# p-Si with cobaltocene in acetonitrile: which changes move the photovoltage?

## Question

I am modelling an illuminated p-type silicon electrode in acetonitrile that contains cobaltocenium and cobaltocene. The temperature is 300 K and the acceptor density is 10¹⁶ cm⁻³. Absorbed light generates electrons at a rate equivalent to 20 mA/cm². I then change one thing at a time:

1. ten times less light,
2. ten times more acceptors,
3. a ten times shorter electron lifetime,
4. a temperature of 320 K,
5. ten times less cobaltocenium, with the cobaltocene concentration unchanged.

Which way does the open-circuit photovoltage move, and how far? I expected change 5 to raise it, because the band bending in the dark becomes larger.

## Answer

If electrons are lost in the neutral bulk alone, the photovoltage falls, rises, falls and falls for changes 1 to 4, and change 5 does nothing. Your expectation for change 5 holds to the extent that holes cross from the silicon to cobaltocene.

### Premises

Define $V_{oc}=U_{back}-U_{redox}$, with both potentials measured against the same fixed reference. It is positive for the illuminated p-type electrode. The model assumes:

- Boltzmann statistics, ionised acceptors, and a wafer much thicker than the electron diffusion length $L_n$.
- Light absorbed in a front layer much thinner than $L_n$.
- Fast electron exchange with the couple, so that $E_{Fn}=E_{redox}$ at the surface, and a back contact at the hole level $E_{Fp}$.
- Flat quasi-Fermi levels across a depletion layer that persists in the light, with no recombination in that layer or through surface states.
- Surface band edges fixed against the reference.

### From level splitting to photovoltage

The carrier densities obey $np=n_i^2\exp[(E_{Fn}-E_{Fp})/k_BT]$, so

$$eV_{oc}=E_{Fn}-E_{Fp}=k_BT\ln\frac{np}{n_i^2}.$$

In the neutral bulk the excess electron density decays as $\Delta n\,e^{-x/L_n}$, with $L_n=\sqrt{D_n\tau_n}$. Integrating the recombination rate $\Delta n\,e^{-x/L_n}/\tau_n$ over depth gives a loss current density $eD_n\Delta n/L_n$. If this is the whole loss, it equals $j_{ph}$ at open circuit, and

$$\Delta n=\frac{j_{ph}L_n}{eD_n}.$$

At low injection $p\simeq N_A$ and $n\simeq\Delta n$. Therefore

$$V_{oc}=\frac{k_BT}{e}\ln\frac{j_{ph}L_nN_A}{eD_nn_i^2}.$$

No property of the redox couple appears.

### Reasoning before numbers

**Less light** leaves fewer excess electrons, so the splitting shrinks.

**More acceptors** leave $\Delta n$ unchanged but raise $p$. The product $np$ grows, and so does the photovoltage.

**A shorter lifetime** lowers $\Delta n$. Since $L_n\propto\sqrt{\tau_n}$, a factor of ten in lifetime has half the logarithmic effect of a factor of ten in light.

**A higher temperature** acts twice: the prefactor $k_BT/e$ grows, while the larger $n_i^2$ reduces the logarithm. The sign needs a derivative, given below.

**Less cobaltocenium** makes $U_{redox}$ more negative. With bulk loss alone, $U_{back}$ follows it by the same amount, and their difference stays put.

### Numbers for bulk loss

I take an assumed diffusion coefficient $D_n$ of 30 cm²/s and an assumed lifetime $\tau_n$ of 10 µs, which give $L_n$ = 173 µm. For $n_i^2=N_cN_v\exp(-E_g/k_BT)$ I use the compiled silicon gap of 1.12 eV at 300 K (listed by Wing, 2021) and assumed effective densities of states at 300 K, $N_c$ = 3 × 10¹⁹ cm⁻³ and $N_v$ = 2 × 10¹⁹ cm⁻³.

The model then has $\Delta n$ = 7.21 × 10¹³ cm⁻³, less than one hundredth of $N_A$, and a starting photovoltage of 589 mV. None of the five changes raises $\Delta n/N_A$, so low injection is preserved.

With $D_n$ and the other parameters held fixed, the first three shifts are

$$-\frac{k_BT}{e}\ln10,\qquad +\frac{k_BT}{e}\ln10,\qquad -\frac{k_BT}{2e}\ln10,$$

or -59.5 mV, +59.5 mV and -29.8 mV.

For the temperature change, hold $j_{ph}$, $D_n$, $\tau_n$ and $E_g$ fixed and let $N_cN_v\propto T^3$. Differentiation gives

$$\frac{dV_{oc}}{dT}=-\frac{E_g/e+3k_BT/e-V_{oc}}{T}.$$

Here $eV_{oc}<E_g$, so the slope is negative: −2.03 mV/K at the start. Evaluating the photovoltage at 320 K gives a total shift of -40.7 mV.

### When holes reach the solution

Now let surface holes oxidise cobaltocene with rate constant $k_h$. Their equilibrium density at the surface is

$$p_{s0}=N_v\exp\left[-\frac{E_{redox}-E_{v,s}}{k_BT}\right],$$

where $E_{v,s}$ is the valence-band edge at the surface. In the light this density is multiplied by $\exp(eV_{oc}/k_BT)$. At open circuit, the electron current into the solution equals the hole current into it, so the two loss paths add:

$$j_{ph}=(j_b+j_m)\left(e^{eV_{oc}/k_BT}-1\right),$$

$$j_b=\frac{eD_nn_i^2}{L_nN_A},\qquad j_m=e\,k_h\,c_{red}\,p_{s0}.$$

For $j_{ph}\gg j_b+j_m$,

$$V_{oc}=\frac{k_BT}{e}\ln\frac{j_{ph}}{j_b+j_m}.$$

A more negative $U_{redox}$ raises $E_{redox}$ and lowers $p_{s0}$. At fixed $k_h$ and $c_{red}$, this gives

$$\frac{dV_{oc}}{dU_{redox}}=-\frac{j_m}{j_b+j_m}.$$

The slope is 0 for bulk loss alone and −1 for hole transfer alone.

With concentrations in place of activities, the Nernst equation says that change 5 shifts $U_{redox}$ by -59.5 mV. To see an intermediate case, take an assumed starting ratio $j_m/j_b$ of 10. The starting photovoltage is then 527 mV. All shifts below are in mV at 300 K:

| Change | Bulk loss alone | Both paths | Hole transfer alone |
|---|---:|---:|---:|
| Light ÷ 10 | -59.5 | -59.5 | -59.5 |
| Acceptors × 10 | +59.5 | +2.2 | 0 |
| Lifetime ÷ 10 | -29.8 | -4.6 | 0 |
| Cobaltocenium ÷ 10 | 0 | +44.1 | +59.5 |

The zeros for acceptors and lifetime follow from $j_m$: with fixed surface band edges and fixed $E_{redox}$, it contains neither $N_A$ nor $\tau_n$.

In the middle column, a second tenfold dilution of cobaltocenium adds a further 15.5 mV, less than the first. Each dilution shrinks $j_m$ but leaves $j_b$ untouched, so the photovoltage approaches the bulk limit of 589 mV.

How far can diluting cobaltocenium raise the photovoltage? The plot shows $V_{oc}$ against the dilution factor at 300 K, with the light, the silicon parameters, $k_h$ and $c_{red}$ held fixed and a starting ratio $j_m/j_b$ of 10. With both paths, the photovoltage first climbs almost as for hole transfer alone, then bends towards the bulk limit around a dilution factor of 10, where the two loss paths are equal.

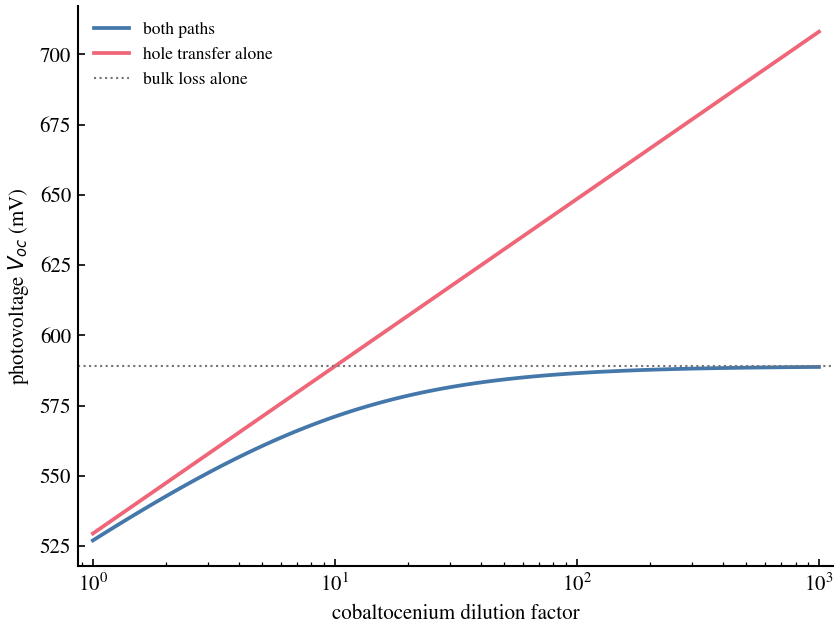

So the larger dark band bending in change 5 suppresses hole transfer. It raises the photovoltage by removing that loss, and where that loss is absent it has nothing to improve. Within this model, changes 2 and 5 together identify the path: a response to acceptors alone means bulk loss, a response to cobaltocenium alone means hole transfer, and a response to both means that the two paths compete.